## Nitride growth with loss of nitrogen in the film

A nitride film on silicon has thickness $x(t)$, with $x(0)=0$. The coordinate $z$ runs from the outer surface, $z=0$, to the silicon interface, $z=x$, and fluxes toward the silicon are positive. The model has these premises.

- The growth species is a mobile nitrogen atom with number concentration $C(z,t)$ and constant diffusivity $D$. Drift in an electric field is left out.
- The plasma holds the surface concentration at a constant value $C_0$.
- Inside the film, mobile nitrogen is lost at the rate $kC$ per volume, with constant $k$. The products add no film volume and do not react with silicon.
- The interface is absorbing, $C(x,t)=0$. Each atom that arrives there adds the film volume $w$.
- New film forms at the interface, so film already present is at rest in the coordinate $z$.
- The product $wC_0$ is small compared with 1, and the concentration profile is first taken as steady at each thickness. Problem 4 derives the correction to this step.

### Problem 1. Profile and fluxes

Find the steady profile in a film of thickness $x$, the flux at each boundary, and the fraction of the entering nitrogen that reaches the silicon.

**Solution.** Diffusion and loss balance when

$$D\frac{d^2C}{dz^2}=kC .$$

With the length $L=\sqrt{D/k}$ this reads $C''=C/L^2$. The solution that vanishes at $z=x$ is proportional to $\sinh[(x-z)/L]$, and the condition $C(0)=C_0$ fixes the factor:

$$C(z)=C_0\,\frac{\sinh[(x-z)/L]}{\sinh(x/L)} .$$

The flux $J=-D\,dC/dz$ is

$$J(z)=\frac{DC_0}{L}\,\frac{\cosh[(x-z)/L]}{\sinh(x/L)} ,$$

so that

$$J(0)=\frac{DC_0}{L}\coth\frac{x}{L},\qquad J(x)=\frac{DC_0}{L\sinh(x/L)} .$$

The fraction that reaches the silicon is

$$Y=\frac{J(x)}{J(0)}=\frac{1}{\cosh(x/L)} .$$

The remainder is lost in the film. Integration of the loss rate confirms the balance:

$$\int_0^x kC\,dz=\frac{DC_0}{L}\,\frac{\cosh(x/L)-1}{\sinh(x/L)}=J(0)-J(x).$$

### Problem 2. The growth law

Use the interface flux to obtain $x(t)$.

**Solution.** Each arriving atom adds the volume $w$, so the thickness grows at the rate

$$\frac{dx}{dt}=wJ(x)=\frac{wDC_0}{L\sinh(x/L)} .$$

Separation of variables from $x=0$ at $t=0$ gives

$$\int_0^x\sinh\frac{x'}{L}\,dx'=L\left(\cosh\frac{x}{L}-1\right)=\frac{wDC_0}{L}\,t ,$$

and therefore

$$\boxed{\cosh\frac{x}{L}=1+\frac{wDC_0\,t}{L^2}}$$

Because $D/L^2=k$, the right-hand side is also $1+t/\tau$ with

$$\tau=\frac{L^2}{wDC_0}=\frac{1}{wkC_0} .$$

The fraction from Problem 1 becomes a simple function of time, $Y=1/(1+t/\tau)$.

### Problem 3. From parabola to logarithm

Find the early and late forms of the law, and the slope of thickness against $\ln t$. Show that a larger $k$ gives a thinner film at every time $t>0$.

**Solution.** Write $s=t/\tau$. For $x\ll L$, $\cosh(x/L)-1\to x^2/(2L^2)$, and

$$x^2\to 2wDC_0\,t .$$

The loss constant has dropped out. All terms of the series of $\cosh(x/L)-1$ are positive, so the film is thinner than this parabola at every $t>0$ when $k>0$.

The inverse of the growth law is

$$x=L\ln\!\left[1+s+\sqrt{s(s+2)}\,\right].$$

For $s\gg1$ the bracket tends to $2s$, which gives

$$x\to L\ln\frac{2t}{\tau}=L\ln\frac{2wDC_0\,t}{L^2} .$$

Differentiation of the full law gives the slope at any time:

$$\frac{dx}{d\ln t}=L\sqrt{\frac{s}{s+2}} .$$

The slope rises toward $L$ and stays below it. One factor of ten in time therefore adds less than $L\ln10$ to the thickness, and the added thickness approaches this value at late times.

For the effect of $k$, consider the denominator of the growth rate,

$$L\sinh\frac{x}{L}=x+\frac{x^3}{6L^2}+\cdots .$$

All its terms are positive, and all after the first increase when $L$ decreases. A larger $k$ means a smaller $L$, hence a lower growth rate at each thickness and a longer time to reach it. At a given time the film is thinner.

### Problem 4. The steady profile as an approximation

The interface moves while nitrogen diffuses. Find the first correction in $\varepsilon=wC_0$ to the time needed for a given thickness.

**Solution.** Let $X=x/L$, $\zeta=z/L$ and $c=C/C_0$. The full equation is

$$\frac{1}{k}\frac{\partial c}{\partial t}=\frac{\partial^2c}{\partial\zeta^2}-c .$$

The interface moves according to

$$\frac{dX}{dt}=\varepsilon k\,q,\qquad q=-\left.\frac{\partial c}{\partial\zeta}\right|_{\zeta=X} .$$

Take $c$ as a function of $\zeta$ and $X$. Time then enters through $X$, and the equation becomes

$$\varepsilon q\,\frac{\partial c}{\partial X}=\frac{\partial^2c}{\partial\zeta^2}-c .$$

Expand $c=c_0+\varepsilon c_1+\cdots$ and $q=q_0+\varepsilon q_1+\cdots$. The lowest order repeats Problem 1:

$$c_0=\frac{\sinh(X-\zeta)}{\sinh X},\qquad q_0=\frac{1}{\sinh X},\qquad \frac{\partial c_0}{\partial X}=\frac{\sinh\zeta}{\sinh^2X} .$$

The next order obeys

$$\frac{\partial^2c_1}{\partial\zeta^2}-c_1=\frac{\sinh\zeta}{\sinh^3X},\qquad c_1(0)=c_1(X)=0 .$$

Since $(\zeta\cosh\zeta)''-\zeta\cosh\zeta=2\sinh\zeta$, the solution is

$$c_1=\frac{\zeta\cosh\zeta-X\coth X\,\sinh\zeta}{2\sinh^3X} .$$

Its slope at the interface gives the relative change of the flux:

$$\frac{q_1}{q_0}=-\frac{\sinh X\cosh X-X}{2\sinh^3X} .$$

The growth is slower than in the steady treatment. To first order, the time follows from

$$\varepsilon k\,t=\int_0^X\frac{dX'}{q_0}\left(1-\varepsilon\frac{q_1}{q_0}\right).$$

The correction integrates in closed form, because

$$\frac{d}{dX}(X\coth X)=\frac{\sinh X\cosh X-X}{\sinh^2X}$$

and $X\coth X\to1$ as $X\to0$. The result is

$$t=\tau(\cosh X-1)+\frac{X\coth X-1}{2k} .$$

The second term is a delay. To bound it, compare $\sinh X\cosh X-X$ with $\tfrac23\sinh^3X$. Both vanish at $X=0$, and their derivatives are $2\sinh^2X$ and $2\sinh^2X\cosh X$. The first function is therefore the smaller one for $X>0$, and $|q_1/q_0|<1/3$. To first order, the delay is less than the fraction $wC_0/3$ of the uncorrected time.

### Problem 5. Which traps give a constant loss rate?

A defect-rich film contains $N_t$ traps per volume. A mobile atom is captured by vacant traps at the rate $\kappa C$ per trap.

(a) Suppose each trap captures one atom and keeps it. How thick can the film become before a constant $k=\kappa N_t$ contradicts the number of traps?

(b) Suppose instead that a second mobile atom reacts with the trapped one, with the same coefficient $\kappa$, to form N₂. The molecule leaves the film without nitriding the silicon, and the trap is vacant again. Find the loss rate of mobile nitrogen.

**Solution.** (a) At the outer surface $C=C_0$ throughout. A constant $k$ removes $kC_0t$ atoms per volume there in the time $t$. Traps that keep their atoms can hold at most $N_t$, so $kC_0t\le N_t$. The growth law turns this into a limit on thickness:

$$\cosh\frac{x}{L}-1=wkC_0t\le wN_t .$$

The logarithmic regime needs $wkC_0t\gg1$. The number lost per volume at the surface must then far exceed $1/w$, which is the number of arriving atoms that build a unit volume of film. Traps that keep their atoms and have $wN_t<1$ cannot supply this loss.

(b) Let $n$ be the density of occupied traps. Capture fills vacant traps and recombination empties occupied ones:

$$\frac{\partial n}{\partial t}=\kappa C(N_t-n)-\kappa Cn .$$

Each of the two events consumes one mobile atom, so the loss rate is

$$\kappa C(N_t-n)+\kappa Cn=\kappa N_tC .$$

The occupation cancels. The loss is of first order with $k=\kappa N_t$ from the start, and it does not saturate. At the surface, traps that are vacant at $t=0$ fill as

$$n=\tfrac12N_t\left(1-e^{-2\kappa C_0t}\right),$$

so the stored nitrogen stays below $N_t/2$ while the total loss continues to grow.

### Problem 6. A defect-rich plasma nitride with strong trapping

Apply the law to a model plasma nitride whose traps recombine nitrogen as in Problem 5(b). All material parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $D$ | 10⁻¹³ cm²/s |
| $C_0$ | 10²⁰ cm⁻³ |
| $w$ | 0.02 nm³ |
| $\kappa$ | 10⁻²⁰ cm³/s |
| $N_t$ | 10²¹ cm⁻³ |

(a) Find $k$, $L$ and $\tau$, and test whether traps that keep their atoms would suffice.

(b) Find the thickness and the fraction $Y$ after 60 s, 600 s and 6000 s.

(c) Find the time needed for 5 nm, with and without loss, and the delay from Problem 4.

(d) Double the trap density and find the thickness after 6000 s.

**Solution.** (a) The loss constant is $k=\kappa N_t=$ 10 s⁻¹. It gives $L=\sqrt{D/k}=$ 1 nm and $\tau=1/(wkC_0)=$ 50 s.

For traps that keep their atoms, $wN_t=$ 0.0200. The limit of Problem 5(a) is then $x=L\,\mathrm{arcosh}(1+wN_t)=$ 0.200 nm, reached after 1 s. The recombining traps are therefore an essential premise for the thicknesses below.

(b) The thickness is $x=L\,\mathrm{arcosh}(1+t/\tau)$. The column without loss contains $\sqrt{2wDC_0t}$.

| $t$ (s) | $x$ (nm) | $x$ without loss (nm) | $Y$ (%) |
|---|---|---|---|
| 60 | 1.43 | 1.55 | 45.5 |
| 600 | 3.26 | 4.90 | 7.69 |
| 6000 | 5.49 | 15.5 | 0.826 |

The last factor of ten in time adds 2.23 nm. This is below the late-time value $L\ln10=$ 2.30 nm, as the slope in Problem 3 requires.

(c) With loss, the time is $\tau[\cosh(x/L)-1]=$ 3660 s. Without loss it is $x^2/(2wDC_0)=$ 625 s. Trapping lengthens the process by a factor of 5.86.

The delay $(X\coth X-1)/(2k)$ is 0.200 s. The bound of Problem 4 is the fraction $wC_0/3=$ 6.67 × 10⁻⁴ of the time with loss, or 2.44 s, and the delay lies below it.

(d) Doubling $N_t$ doubles $k$, divides $L$ by $\sqrt2$ and halves $\tau$. After 6000 s the thickness is 4.37 nm instead of 5.49 nm. The early parabolic constant $2wDC_0$ is unchanged, since it does not contain $N_t$. In this model the trap density thus leaves the initial growth unchanged and sets the slope of the logarithmic growth through

$$L=\sqrt{\frac{D}{\kappa N_t}} .$$

The plot below shows the thickness against time on a logarithmic time axis for $N_t=$ 10²¹ cm⁻³, for twice this trap density and for a film without loss, with $D$, $C_0$, $w$ and $\kappa$ fixed at the values in the table. The three curves start out together. Those with loss then approach straight lines, with the smaller slope at the higher trap density, while the curve without loss keeps bending upward.

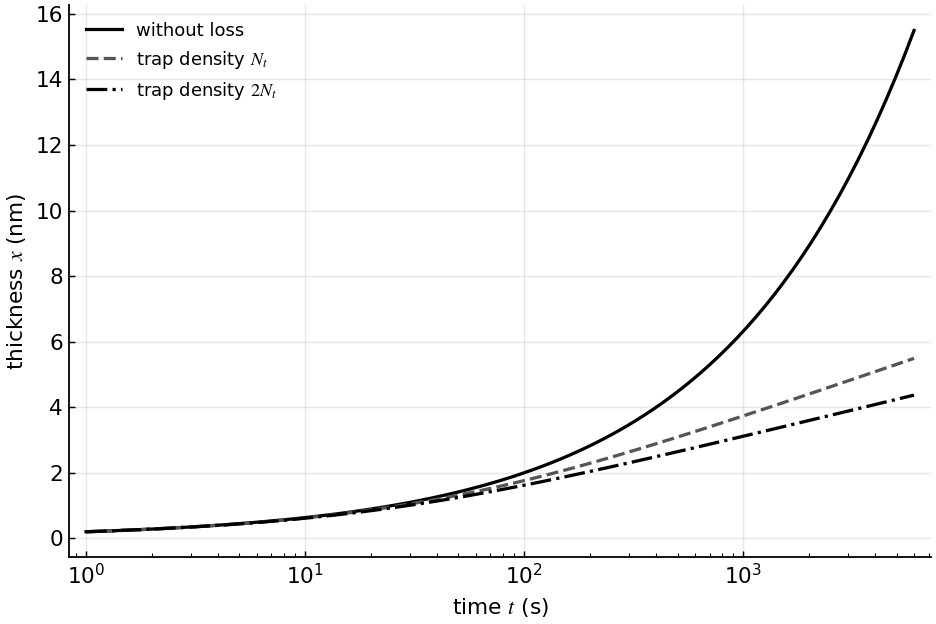

